# Reversed current on a stepped silicon surface: inferring $d$ and the effective charge

## Problem

A model vicinal Si(111) surface is held at 1173 K. The current runs step-up: the electric field component along the step-down axis $+x$ is $E=$ −700 V/m. Neighbouring straight steps are displaced in opposite directions, and the amplitude varies as $e^{st}$. The data are made for the exercise and rounded:

| Mean spacing | Rate $s$ | Relative standard error |
|---|---|---|
| $L_1=$ 100 nm | -6.2 × 10⁻³ s⁻¹ | $u_1=$ 3 % |
| $L_2=$ 400 nm | -1.5 × 10⁻³ s⁻¹ | $u_2=$ 3 % |

A separate made-up reading gives $M=\Omega Dc_{\rm eq}=$ 10⁶ nm² s⁻¹, with $u_M=$ 5 %. Here $\Omega$ is the area per adatom, $D$ the diffusivity and $c_{\rm eq}$ the equilibrium adatom density. Errors are independent; $T$, $E$, $L_1$ and $L_2$ are taken as exact.

Find the attachment length $d=D/k$ and the effective charge number $Z$, defined by the adatom force $f=ZeE$.

## Model

Premises: opaque steps, equal attachment coefficient $k$ on both sides, no deposition or desorption, no step interactions, quasi-static adatoms.

With $\xi=k_BT/f$ (signed), the flux on a terrace $0<x<L$ is constant:

$$J=D\left(\frac{c}{\xi}-c'\right),\qquad c=\frac{J\xi}{D}+Ae^{x/\xi}.$$

Boundary conditions: $J=k[c_{\rm eq}-c(0)]=k[c(L)-c_{\rm eq}]$. Eliminating $A$:

$$J(L)=\frac{Dc_{\rm eq}}{\xi+d\coth(L/2\xi)}.$$

For weak drift, $L\ll|\xi|$:

$$J=\frac{Dc_{\rm eq}L}{\xi(L+2d)},\qquad \frac{dJ}{dL}=\frac{2Dc_{\rm eq}d}{\xi(L+2d)^2}.$$

Terrace $n$ has width $L_n=x_{n+1}-x_n$, so step $n$ moves at $\dot x_n=\Omega[J(L_{n-1})-J(L_n)]$. Inserting $x_n=nL+\varepsilon e^{iqn+st}$ and linearising in $\varepsilon$:

$$s=\Omega\frac{dJ}{dL}\left[(1-e^{-iq})-(e^{iq}-1)\right]=\frac{4Md(1-\cos q)}{\xi(L+2d)^2}.$$

A step-down force ($\xi>0$) gives bunching; a step-up force gives decay.

## Inversion

Opposite displacements mean $q=\pi$, so $s=8Md/[\xi(L+2d)^2]$. Define

$$r=\sqrt{s_1/s_2}=\frac{L_2+2d}{L_1+2d}.$$

Then

$$d=\frac{L_2-rL_1}{2(r-1)},\qquad \frac1\xi=\frac{s_1(L_2-L_1)^2}{4M(r-1)(L_2-rL_1)},\qquad Z=\frac{k_BT}{eE\,\xi}.$$

Here $r=$ 2.03, between 1 and $L_2/L_1=$ 4, so $d>0$. The drift length is $\xi=$ −1.46 mm. Since $L_2/|\xi|=$ 2.75 × 10⁻⁴, the weak-drift premise holds.

Mean spacing $L$ is varied at $q=\pi$ and fixed $M=$ 10⁶ nm² s⁻¹, with $d$ held at 31.7, 95.2 or 286 nm and $\xi$ chosen so that each curve passes through the first reading. Only the inferred $d$, the middle value, also meets the second reading: with the smaller $d$ the decay slows too strongly as $L$ grows, with the larger $d$ too weakly.

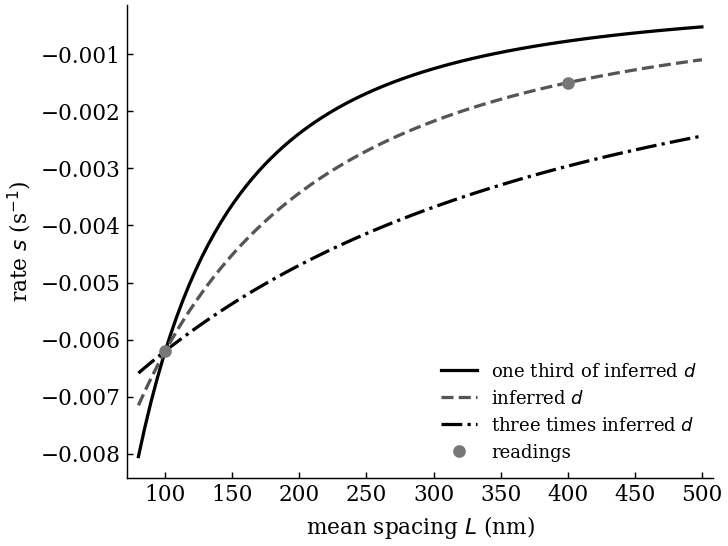

## Errors

To first order, $\delta r/r=\tfrac12(\delta s_1/s_1-\delta s_2/s_2)$. Differentiating $d(r)$:

$$\sigma_d=\frac{(L_2-L_1)\,r}{4(r-1)^2}\sqrt{u_1^2+u_2^2}.$$

For $Z$, let

$$g=\frac{\partial\ln|Z|}{\partial\ln r}\bigg|_{s_1}=-\frac{r}{r-1}+\frac{rL_1}{L_2-rL_1}.$$

The explicit factor $s_1$ adds 1 to its coefficient, and $Z\propto1/M$:

$$\frac{\sigma_Z}{|Z|}=\sqrt{\left(1+\frac g2\right)^2u_1^2+\left(\frac g2\right)^2u_2^2+u_M^2}.$$

## Result

- $d=$ 95.2 nm, with $\sigma_d=$ 6.1 nm.
- $Z=$ 0.0991, with $\sigma_Z=$ 0.0054.

Both $E$ and $\xi$ are negative, so $Z>0$: the force follows the current. With $Z$, $M$ and $d$ unchanged, turning the current step-down reverses the sign of $s$, and the decaying pattern becomes a growing pairing of steps.